Dear colleague,

The first-order formula for diffraction by a shallow relief assumes that the relief acts as a sheet of no thickness, driven by the field that the flat surface would have without it. I show here where that assumption enters, derive the first correction when it is dropped, and evaluate the correction for a model of your fused-silica grating, 10 nm deep and lit at 1064 nm. With the assumed parameters listed below, the efficiency of the first reflected order changes by 2.8 percent, upward for narrow ridges and downward for equally narrow grooves.

### Premises and notation

Two lossless, isotropic, non-magnetic media meet at the surface $z=h(x)$. The upper one has relative permittivity $\varepsilon_1$, and the semi-infinite substrate has $\varepsilon_2>\varepsilon_1>0$. The relief has period $\Lambda$ and unlimited extent. I put $z=0$ at its lowest point, so that $0\le h\le d$, and define

$$
h_m=\frac1\Lambda\int_0^\Lambda h(x)\,e^{-2\pi i m x/\Lambda}\,dx .
$$

The symbol $(h^2)_m$ denotes the same coefficient of $h^2$. The time factor is $e^{-i\omega t}$, and $k_0=2\pi/\lambda$ with $\lambda$ the vacuum wavelength. The light is TE polarised: the plane of incidence is the $xz$ plane, and the electric field $E(x,z)$ points along the grooves. The incident wave is $e^{i\kappa_0x-iq_0z}$, with $\kappa_0=k_0\sqrt{\varepsilon_1}\sin\theta$ at the angle of incidence $\theta$. Order $m$ has the wave numbers

$$
\kappa_m=\kappa_0+\frac{2\pi m}{\Lambda},\qquad q_m=\sqrt{\varepsilon_1k_0^2-\kappa_m^2},\qquad p_m=\sqrt{\varepsilon_2k_0^2-\kappa_m^2},
$$

where $q_m$ is the normal component above the surface and $p_m$ that in the substrate. Each root is taken non-negative real or positive imaginary. For every order,

$$
p_m^2-q_m^2=K\equiv k_0^2(\varepsilon_2-\varepsilon_1).
$$

Above the relief the reflected field is $\sum_m r_m e^{i\kappa_mx+iq_mz}$, so phases refer to the plane $z=0$. The efficiency of a propagating order, its normal power flux divided by the incident one, is $\eta_m=(q_m/q_0)|r_m|^2$.

### The amplitudes before any approximation

Let $\chi(x,z)$ be 1 for $0<z<h(x)$ and 0 elsewhere, and let $\varepsilon_{\rm f}(z)$ describe a flat interface at $z=0$. The TE wave equation becomes

$$
\left(\nabla^2+k_0^2\varepsilon_{\rm f}\right)E=-K\chi E ,
$$

with $E$ and its gradient continuous. For the flat interface, the solution in order $m$ that joins smoothly to the outgoing substrate wave $e^{-ip_mz}$ is

$$
u_m(z)=\cos q_mz-i\,\frac{p_m}{q_m}\sin q_mz,\qquad z\ge0 .
$$

With $\rho_m=(q_m-p_m)/(q_m+p_m)$ and $\tau=2q_0/(q_0+p_0)$, the incident wave and its Fresnel reflection $\rho_0e^{i\kappa_0x+iq_0z}$ add up to $\tau u_0(z)e^{i\kappa_0x}$. The outgoing Green function of order $m$, whose $z$ derivative jumps by $-1$ at $z=z'$, is for $z,z'\ge0$

$$
g_m(z,z')=\frac{i\,u_m(z_<)\,e^{iq_mz_>}}{q_m+p_m}
=\frac{i}{2q_m}\left[e^{iq_m|z-z'|}+\rho_m e^{iq_m(z+z')}\right]. \tag{1}
$$

Here $z_<$ and $z_>$ are the smaller and the larger of $z$ and $z'$, and the case $q_m=0$ is understood as a limit. The field at $z\ge0$ therefore obeys

$$
E=\tau u_0(z)e^{i\kappa_0x}+K\sum_n e^{i\kappa_nx}\int_0^d g_n(z,z')\,[\chi E]_n(z')\,dz', \tag{2}
$$

where $[\chi E]_n$ is the average of $\chi E\,e^{-i\kappa_nx}$ over a period. For $z>d$ we have $z_>=z$ throughout the integral. Reading off the coefficient of $e^{i\kappa_mx+iq_mz}$ and using $K/(q_m+p_m)=p_m-q_m$ gives

$$
r_m=\rho_0\delta_{m0}+\frac{i(p_m-q_m)}{\Lambda}\int_0^\Lambda dx\,e^{-i\kappa_mx}\int_0^{h(x)}u_m(z)\,E(x,z)\,dz . \tag{3}
$$

Nothing has yet been assumed about the depth.

### Where the assumption enters

The sheet assumption is a replacement in the inner integral of (3): $u_m(z)$ becomes $u_m(0)=1$, and $E(x,z)$ becomes the flat-surface value $\tau e^{i\kappa_0x}$. That integral is then $\tau h(x)e^{i\kappa_0x}$, and the outer one picks out $h_m$:

$$
r_m^{(1)}=i\tau(p_m-q_m)h_m=\frac{2ik_0^2(\varepsilon_2-\varepsilon_1)\,q_0\,h_m}{(q_0+p_0)(q_m+p_m)} . \tag{4}
$$

For $m\ne0$ this is the first-order amplitude; for $m=0$ it is to be added to $\rho_0$. The replacement discards two things. One is the variation of $u_m$ and of the driving field over the height of the relief. The other is the field that the relief itself scatters, the sum in (2).

Before expanding in $d$, I need a bound that covers the high evanescent orders, for which $|q_n|d$ exceeds 1 however shallow the relief is. Our choice of roots gives $|p_n-q_n|\le|p_n+q_n|$. It follows that $|\rho_n|\le1$ and $|p_n+q_n|\ge\sqrt K$. The second form of (1) then shows that the derivatives of $g_n$ with respect to $z$ and $z'$ have magnitude at most 1. Since $g_n(0,0)=i/(q_n+p_n)$, we have throughout the strip $0\le z,z'\le d$, and for every $n$,

$$
|g_n(z,z')-g_n(0,0)|\le2d,\qquad |g_n(z,z')|\le K^{-1/2}+2d . \tag{5}
$$

By Parseval's theorem, each application of the integral operator in (2) multiplies the root-mean-square field in the strip by at most

$$
b=\sqrt K\,d+2Kd^2 .
$$

The iteration of (2) thus converges for $b<1$, which I take as a premise. No condition on the slope of $h$ was used, so vertical walls are allowed.

### The first correction

I now let $d$ be small at fixed profile shape, period, wavelength and angle. The height dependence is $u_m(z)=1-ip_mz+O(z^2)$. For the scattered field I iterate (2) once and replace $g_n(z,z')$ by $g_n(0,0)$. By (5), this replacement and all further iterations contribute $O(d^2)$ to the root-mean-square field. Since $Kg_n(0,0)\,\tau h_n=r_n^{(1)}$, the field in the relief is

$$
E=\tau(1-ip_0z)\,e^{i\kappa_0x}+\sum_n r_n^{(1)}e^{i\kappa_nx}+O(d^2).
$$

Insert both expansions in (3). The terms linear in $z$ integrate to $-i\tau(p_0+p_m)(h^2)_m/2$. The scattered field is independent of $z$ at this order and gives $\sum_n r_n^{(1)}h_{m-n}$. Dividing by the leading term $\tau h_m$, I find for $m\ne0$ and $h_m\ne0$

$$
r_m=r_m^{(1)}\left[1+c_m+O(d^2)\right],
$$

$$
c_m=-\frac{i(p_0+p_m)}{2}\,\frac{(h^2)_m}{h_m}+i\sum_n(p_n-q_n)\,\frac{h_nh_{m-n}}{h_m}. \tag{6}
$$

Both terms are proportional to $d$. The first comes from the finite height. The second describes two scatterings in succession, from the incident order into order $n$ and from there into order $m$. Its sum includes $n=0$, $n=m$ and all evanescent orders.

You can check the signs by raising the whole surface through a distance $a$, which must multiply $r_m$ by $e^{-i(q_0+q_m)a}$. The shift adds $2ah_m$ to $(h^2)_m$. It also adds $a$ to $h_0$, which appears in the terms $n=0$ and $n=m$. The change in $c_m$ is

$$
-ia(p_0+p_m)+ia\left[(p_0-q_0)+(p_m-q_m)\right]=-i(q_0+q_m)a ,
$$

the linear term of the required factor.

### What reaches the efficiency

For a propagating order, let $\eta_m^{(1)}$ be the efficiency calculated from (4). Then

$$
\eta_m=\eta_m^{(1)}\left[1+\Delta_m+O(d^2)\right],\qquad \Delta_m=2\,\mathrm{Re}\,c_m .
$$

The term $|c_m|^2$ is of the same order as the remainder and belongs with it.

Take a symmetric profile, $h(-x)=h(x)$, so that $h_n$ and $(h^2)_m$ are real. Because $p_0$ and $p_m$ are real, the height term in (6) is imaginary and shifts the phase without changing the efficiency at this order. The same holds for each intermediate order that propagates in both media. What remains is

$$
\Delta_m=2\sum_n\gamma_n\,\frac{h_nh_{m-n}}{h_m},\qquad \gamma_n=\mathrm{Im}\,(q_n-p_n). \tag{7}
$$

The weight $\gamma_n$ is zero if order $n$ propagates in both media. It is $|q_n|$ if the order is evanescent above the surface but propagates in the substrate, and $K/(|q_n|+|p_n|)$ if it is evanescent in both. For a symmetric relief, the first correction to the efficiency is therefore carried by orders that send no power back to your detector.

Now specialise to rectangular ridges of height $d$ and width $f\Lambda$, centred on $x=0$. Their coefficients are

$$
h_n=d\,s_n,\qquad s_n=\frac{\sin\pi nf}{\pi n}\quad(n\ne0),\qquad s_0=f,
$$

and $(h^2)_m=d\,h_m$. Exchanging the widths of ridge and groove, $f\to1-f$, multiplies each $s_n$ with $n\ne0$ by $(-1)^{n+1}$. This leaves $|h_m|$ unchanged, so (4) gives a grating and its complement the same efficiency.

The correction separates them. The terms of (7) that contain $s_0$ drop out, because $\gamma_0=\gamma_m=0$. In each of the others the ratio $s_ns_{m-n}/s_m$ changes sign. Hence

$$
\Delta_m(1-f)=-\Delta_m(f). \tag{8}
$$

In particular, $\Delta_m$ vanishes for odd $m$ at $f=1/2$.

### The size in your setting

I keep $d=$ 10 nm and $\lambda=$ 1064 nm. To represent the fused silica I assume a lossless glass of index $\sqrt{\varepsilon_2}=$ 1.45, under a medium of assumed index $\sqrt{\varepsilon_1}=$ 1. I also assume normal incidence, rectangular ridges, a period of 1500 nm, and the fill factors $f=$ 0.25, 0.5 and 0.75. The numbers that follow belong to this model.

The convergence parameter is $b=$ 0.0697, so the premise $b<1$ is met. The orders $0$ and $\pm1$ propagate in both media, and the reflected orders $\pm1$ leave at 45.2° to the normal. The orders $\pm2$ are evanescent above the surface and propagate in the glass. All higher orders are evanescent in both media. Combining $n$ with $-n$ in (7) gives

$$
\Delta_1=\frac{2d}{s_1}\sum_{n=2}^{\infty}\gamma_n\,s_n\,(s_{n-1}+s_{n+1}). \tag{9}
$$

I sum up to $n=N=$ 100. Since $\gamma_n$ decreases for $n\ge3$ and $|s_n|\le1/(\pi n)$, the omitted terms add at most $4d\gamma_{N+1}/(\pi^2Ns_1)$ in magnitude, which is 8.2 × 10⁻⁶ for $f=$ 0.25.

For that fill factor, $\mathrm{Re}\,c_1=$ 0.0140 and $\mathrm{Im}\,c_1=$ −0.0562. The imaginary part is the phase correction in radians, referred to the plane of the groove bottoms. The real part raises the efficiency by 2.81 percent, and the two orders $\pm2$ supply 90 percent of that rise.

To measure the remainder, I also solved the model without the sheet assumption. Within the layer $0<z<d$, the amplitudes in $E=\sum_nE_n(z)e^{i\kappa_nx}$ obey

$$
\frac{d^2E_n}{dz^2}=-q_n^2E_n-K\sum_l s_{n-l}E_l .
$$

Matching to the outer fields requires $dE_n/dz=-ip_nE_n$ at $z=0$, and $dE_n/dz-iq_nE_n=-2iq_0e^{-iq_0d}\delta_{n0}$ at $z=d$. The reflected amplitude is then $r_1=e^{-iq_1d}E_1(d)$. The last column of the table gives the numerical solution of this linear system with the orders $|n|\le12$ retained.

| $f$ | $\eta_1^{(1)}$ from (4) | $\Delta_1$ from (9), percent | Numerical $\eta_1/\eta_1^{(1)}-1$, percent |
|---|---|---|---|
| 0.25 | 2.60 × 10⁻⁵ | 2.81 | 2.71 |
| 0.5 | 5.20 × 10⁻⁵ | 0 | -0.09 |
| 0.75 | 2.60 × 10⁻⁵ | -2.81 | -2.88 |

The last two columns differ by at most 0.093 percentage points, less than a tenth of the correction at $f=$ 0.25. At that fill factor the remainder in the amplitude, $|r_1/r_1^{(1)}-1-c_1|$, is 0.0022 when the same orders are kept in (6). Halving the depth divides it by 4.0, in agreement with a remainder proportional to $d^2$.

A gain in efficiency for narrow ridges turns into an equal loss for equally narrow grooves, as the figure shows by following $\Delta_1$ from (9) across the fill factor at $d=$ 10 nm, $\lambda=$ 1064 nm and $\Lambda=$ 1500 nm. The three numerical values of the table lie close to this curve. The second curve keeps only the orders $\pm2$, which supply most of the correction except for the narrowest ridges and grooves, where the higher evanescent orders take over.

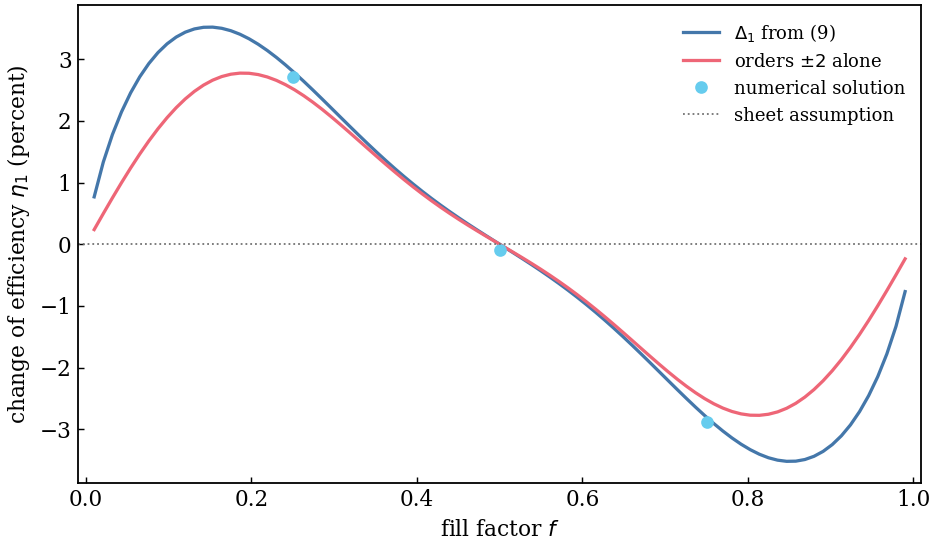

### What this does to a depth measurement

Suppose you know the period, the fill factor and the indices, and obtain the depth by inverting (4) for a measured $\eta_1$. Since $\eta_1^{(1)}$ is proportional to $d^2$, you will find the apparent depth

$$
d_{\rm app}=d\left[1+\tfrac12\Delta_1+O(d^2)\right].
$$

For the true depth of 10 nm this is 10.14 nm at $f=$ 0.25 and 9.86 nm at $f=$ 0.75. The leading error, $d\Delta_1/2$, grows as the square of the depth.

Equation (8) gives you two ways to remove it. One is to use $f=1/2$, where $\Delta_1=0$. The other is to measure a grating and its complement of the same depth and to invert the mean of their efficiencies, in which the two corrections cancel. Applied to the numerical efficiencies of the model, that procedure returns 9.996 nm. The same pair of measurements also isolates the correction, because the common factor $\eta_1^{(1)}$ cancels in the ratio

$$
\frac{\eta_1(f)-\eta_1(1-f)}{\eta_1(f)+\eta_1(1-f)}=\Delta_1(f)+O(d^2).
$$

For $f=$ 0.25 the sheet assumption makes this ratio zero, equation (9) gives 2.81 percent, and the numerical solution gives 2.80 percent.